## Recovering the PZ81 correlation parameters from a model 3d shell of Cu

### Model and data

The local density approximation writes the correlation energy of a spin-unpolarised density $n$ as $E_c=\int n\,\varepsilon_c(r_s)\,d^3r$, where $r_s=[3/(4\pi n)]^{1/3}$. Hartree atomic units are used throughout. The Perdew–Zunger parametrisation (PZ81) of the energy per electron has two branches,

$$
\varepsilon_c(r_s)=\begin{cases}\dfrac{\gamma}{1+\beta_1\sqrt{r_s}+\beta_2 r_s}, & r_s\ge 1,\\ A\ln r_s+B+C\,r_s\ln r_s+D\,r_s, & r_s<1.\end{cases}\tag{1}
$$

The high-density coefficients are prescribed as $A=$ 0.0311 and $B=$ −0.048. The coefficients $C$ and $D$ are fixed by requiring a continuous value and slope at $r_s=1$. This leaves three unknowns, $\gamma$, $\beta_1$ and $\beta_2$.

We model the filled 3d shell of Cu by ten electrons with a radial function proportional to $r^2e^{-\zeta r}$ and an assumed exponent $\zeta=$ 4 bohr⁻¹. A filled shell is spherical and unpolarised, so

$$
n(r)=\frac{10\,(2\zeta)^7}{4\pi\cdot 6!}\,r^4e^{-2\zeta r}.\tag{2}
$$

The other electrons are left out, and all results for the shell belong to this model.

The table lists $\varepsilon_c$ and the correlation potential $v_c$ as a calculation on this density would yield them. The readings were made for the exercise and rounded to six decimals, so each has an error of at most $\eta=$ 5 × 10⁻⁷ hartree. Point 0 lies at the density maximum, $r=2/\zeta$, and points 1 and 2 lie in the tail.

| Point | $r$ (bohr) | $r_s$ | $\varepsilon_c$ (hartree) | $v_c$ (hartree) |
|---|---|---|---|---|
| 0 | 0.5 | 0.448099 | not read | -0.087593 |
| 1 | 1.5 | 1.490496 | -0.051143 | -0.058126 |
| 2 | 2.2 | 5.784138 | -0.026059 | -0.031141 |

**Problem.** Infer $\gamma$, $\beta_1$, $\beta_2$, $C$ and $D$, with error bounds, from the three readings $\varepsilon_1$, $v_1$ and $\varepsilon_2$, where the index labels the point. Check the result against $v_0$ and $v_2$, and decide whether the kernel $f_c=dv_c/dn$ is continuous at $r_s=1$.

### Potential and kernel

Let a prime denote $d/dr_s$. Since $dr_s/dn=-r_s/(3n)$, the potential $v_c=d(n\varepsilon_c)/dn$ and the kernel are

$$
v_c=\varepsilon_c-\frac{r_s}{3}\varepsilon_c',\qquad f_c=\frac{4\pi r_s^4}{27}\left(r_s\varepsilon_c''-2\varepsilon_c'\right).\tag{3}
$$

Inserting the two branches of Eq. (1) gives

$$
v_c=\begin{cases}\varepsilon_c\,\dfrac{1+\frac76\beta_1\sqrt{r_s}+\frac43\beta_2r_s}{1+\beta_1\sqrt{r_s}+\beta_2r_s}, & r_s\ge1,\\ A\ln r_s+B-\frac13A+\frac23C\,r_s\ln r_s+\frac13(2{D}-C)\,r_s, & r_s<1.\end{cases}\tag{4}
$$

### Matching at $r_s=1$

With $Q=1+\beta_1+\beta_2$ and $M=\beta_1/2+\beta_2$, the low-density branch has the following value and derivatives at $r_s=1$:

$$
\varepsilon_+=\frac{\gamma}{Q},\qquad \varepsilon_+'=-\frac{\gamma M}{Q^2},\qquad \varepsilon_+''=\gamma\left(2\frac{M^2}{Q^3}+\frac{\beta_1}{4Q^2}\right).
$$

The corresponding limits of the high-density branch are $B+D$, $A+C+D$ and $C-A$. Equating the values and the slopes yields

$$
D=\frac{\gamma}{1+\beta_1+\beta_2}-B,\qquad C=\varepsilon_+'-\varepsilon_+-A+B.\tag{5}
$$

By Eq. (3), these two conditions also make $v_c$ continuous. No coefficient is left to match the second derivative, whose jump is

$$
J=\varepsilon_+''-(C-A)=\varepsilon_+''-\varepsilon_+'+\varepsilon_++2{A}-B.\tag{6}
$$

The kernel therefore changes by

$$
f_c(r_s\to1^+)-f_c(r_s\to1^-)=\frac{4\pi}{27}J.\tag{7}
$$

### Inversion

Put $x=\sqrt{r_s}$. On the low-density branch the reciprocal energy is a quadratic,

$$
P(x)=\frac1{\varepsilon_c}=p_0+p_1x+p_2x^2,\qquad \gamma=\frac1{p_0},\quad \beta_1=\frac{p_1}{p_0},\quad \beta_2=\frac{p_2}{p_0}.
$$

In this variable Eq. (3) reads $v_c=\varepsilon_c+\frac16x\,\varepsilon_c^2\,dP/dx$. The three readings thus supply two values of $P$ and its slope $s$ at $x_1$:

$$
y_1=\frac1{\varepsilon_1},\qquad y_2=\frac1{\varepsilon_2},\qquad s=\frac{6(v_1-\varepsilon_1)}{x_1\varepsilon_1^2}.\tag{8}
$$

For $h=x_2-x_1\neq0$ these determine one quadratic,

$$
P(x)=y_1+s(x-x_1)+q(x-x_1)^2,\qquad q=\frac{y_2-y_1-sh}{h^2}.\tag{9}
$$

Expanding in powers of $x$ gives $p_0=y_1-sx_1+qx_1^2$, $p_1=s-2qx_1$ and $p_2=q$. The data yield $p_0=$ -7.0257, $p_1=$ -7.4015 and $p_2=$ -2.3423 hartree⁻¹. These fix $\gamma$, $\beta_1$ and $\beta_2$, and Eqs. (5) and (6) then fix $C$, $D$ and $J$. The values are tabulated below with their errors.

### Propagation of errors

We work to first order in the reading errors and treat $A$, $B$ and the values of $r_s$ as free of error. Varying Eq. (8) gives

$$
\delta y_1=-\frac{\delta\varepsilon_1}{\varepsilon_1^2},\qquad \delta y_2=-\frac{\delta\varepsilon_2}{\varepsilon_2^2},\qquad \delta s=\frac{6}{x_1\varepsilon_1^2}\left[\delta v_1+\left(1-\frac{2v_1}{\varepsilon_1}\right)\delta\varepsilon_1\right].
$$

Equation (9) is linear in $y_1$, $y_2$ and $s$. With $u=(x-x_1)/h$,

$$
\delta P=(1-u^2)\,\delta y_1+hu(1-u)\,\delta s+u^2\,\delta y_2,\qquad \delta\varepsilon_c=-\varepsilon_c^2\,\delta P.\tag{10}
$$

If $\delta p_k$ denotes the coefficient of $x^k$ in $\delta P$, then

$$
\delta\gamma=-\gamma^2\delta p_0,\qquad \delta\beta_k=\gamma\,(\delta p_k-\beta_k\,\delta p_0),\quad k=1,2.
$$

The errors of the matched quantities follow from $\delta\varepsilon_c$ and its derivatives at $r_s=1$:

$$
\delta D=\delta\varepsilon_+,\qquad \delta C=\delta\varepsilon_+'-\delta\varepsilon_+,\qquad \delta J=\delta\varepsilon_+''-\delta\varepsilon_+'+\delta\varepsilon_+.
$$

Each inferred quantity $\theta$ thus has an error of the form $\delta\theta=S_1\delta\varepsilon_1+S_2\delta v_1+S_3\delta\varepsilon_2$. The triangle inequality bounds its magnitude by

$$
\Delta\theta=\eta\left(|S_1|+|S_2|+|S_3|\right).\tag{11}
$$

| $\theta$ | Inferred value | $S_1$ | $S_2$ | $S_3$ | $\Delta\theta$ |
|---|---|---|---|---|---|
| $\gamma$ | -0.14233 | −121 | 94.4 | 31.7 | 1.2 × 10⁻⁴ |
| $\beta_1$ | 1.0535 | 2030 | −1520 | −600 | 0.0021 |
| $\beta_2$ | 0.33339 | −43.7 | 4.77 | 75.2 | 6.2 × 10⁻⁵ |
| $D$ | -0.011632 | −0.917 | 1.75 | 0.182 | 1.4 × 10⁻⁶ |
| $C$ | 0.002021 | 7.63 | −7.60 | −1.14 | 8.2 × 10⁻⁶ |
| $J$ | 0.007011 | −24.4 | 21.1 | 4.79 | 2.5 × 10⁻⁵ |

The bound on $\gamma$ is 87 times that on $D$, and Eq. (10) shows why. The parameter $\gamma$ is the low-density formula extrapolated to $x=0$, where $u=$ −1.03, whereas $B+D$ is its value at $x=1$, where $u=$ −0.187. The extrapolation to $x=0$ is longer, and the factor $\varepsilon_c^2$ is larger there.

### Checks and consequences for the shell

The error of a predicted potential is $\delta v_c=\delta\varepsilon_c-\frac13r_s\,\delta\varepsilon_c'$. For $r_s\ge1$ we take $\delta\varepsilon_c$ from Eq. (10), and for $r_s<1$ it is $r_s(\delta C\ln r_s+\delta D)$. Because $\delta C$ and $\delta D$ stem from the same readings, their contributions are added before Eq. (11) is applied.

Equation (4) predicts $v_2=$ -0.0311403 hartree with a bound of 1.0 × 10⁻⁶ hartree, and $v_0=$ -0.0875934 hartree with a bound of 3.6 × 10⁻⁶ hartree. Each agrees with its reading to within its bound plus $\eta$. The check at point 0 tests the matching conditions, since no reading with $r_s<1$ entered the inversion.

The density of Eq. (2) crosses $r_s=1$ at $r_a=$ 0.131 bohr and $r_b=$ 1.27 bohr. Integrating $4\pi r^2n$ between these radii shows that 87.7 % of the electrons lie on the high-density branch, whose coefficients $C$ and $D$ were inferred from the tail.

The inferred $J$ is 280 times its error bound, so the kernel is discontinuous. By Eqs. (3) and (7) it jumps from -0.0335 to -0.0303 hartree bohr³ as $r_s$ increases through 1, a step of 0.00326 hartree bohr³ with a bound of 1.2 × 10⁻⁵ hartree bohr³.

The density parameter $r_s$ runs through 1 in the figure, which shows the kernel of Eq. (3) for each branch, continued past the matching point with $A$, $B$ and the inferred parameters held fixed. The PZ81 kernel follows the lower curve for $r_s<1$ and the upper one for $r_s\ge1$. Although the branches share the value and slope of $\varepsilon_c$ at $r_s=1$, their kernels do not meet there, and the gap is the step of 0.00326 hartree bohr³.

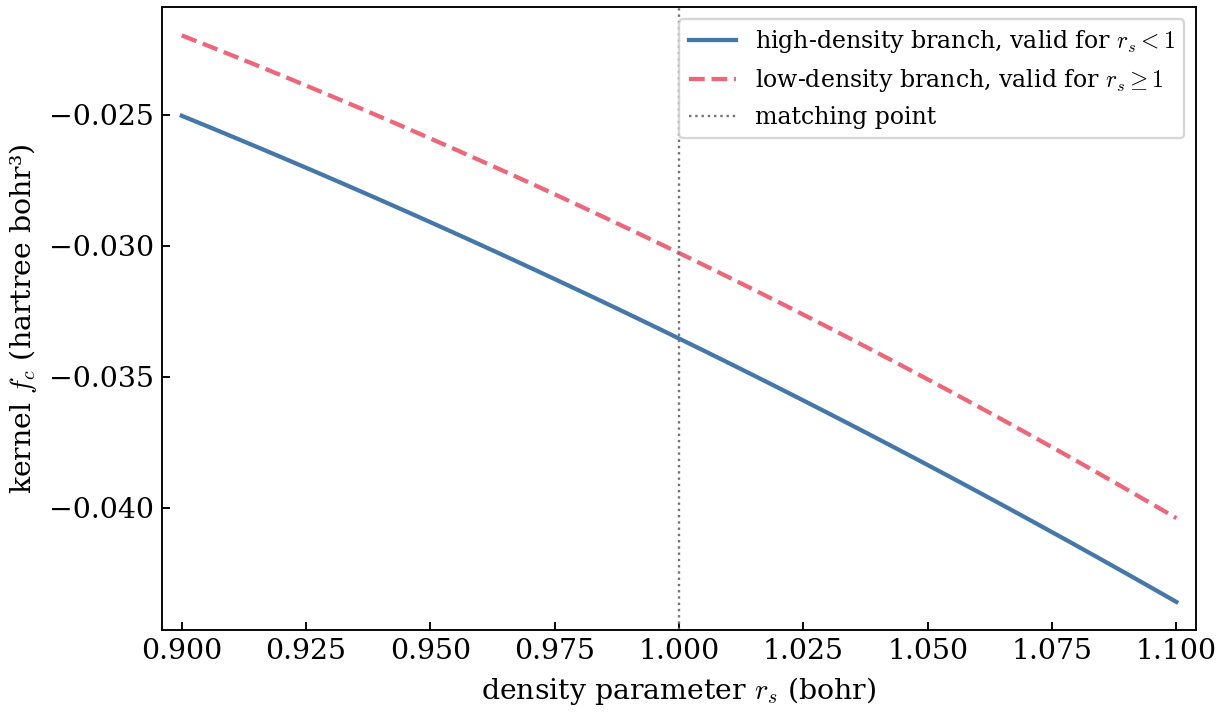

Since $dv_c/dr=f_c\,dn/dr$, the continuous potential has a kink at each crossing. At $r_b$ we have $n=3/(4\pi)$ and $dn/dr=n\,(4/r_b-2\zeta)$, so on passing outward the radial slope changes by

$$
\left.\frac{dv_c}{dr}\right|_{r_b^+}-\left.\frac{dv_c}{dr}\right|_{r_b^-}=\frac J9\left(\frac4{r_b}-2\zeta\right),
$$

which equals −0.00377 hartree/bohr.

The readings were generated from the assumed values $\gamma=$ −0.1423, $\beta_1=$ 1.0529 and $\beta_2=$ 0.3334, the PZ81 set for the unpolarised gas, with $C$ and $D$ taken unrounded from Eq. (5). To four decimals that equation gives $D=$ -0.0116 and $C=$ 0.0020. All six inferred quantities lie within their bounds of the generating values.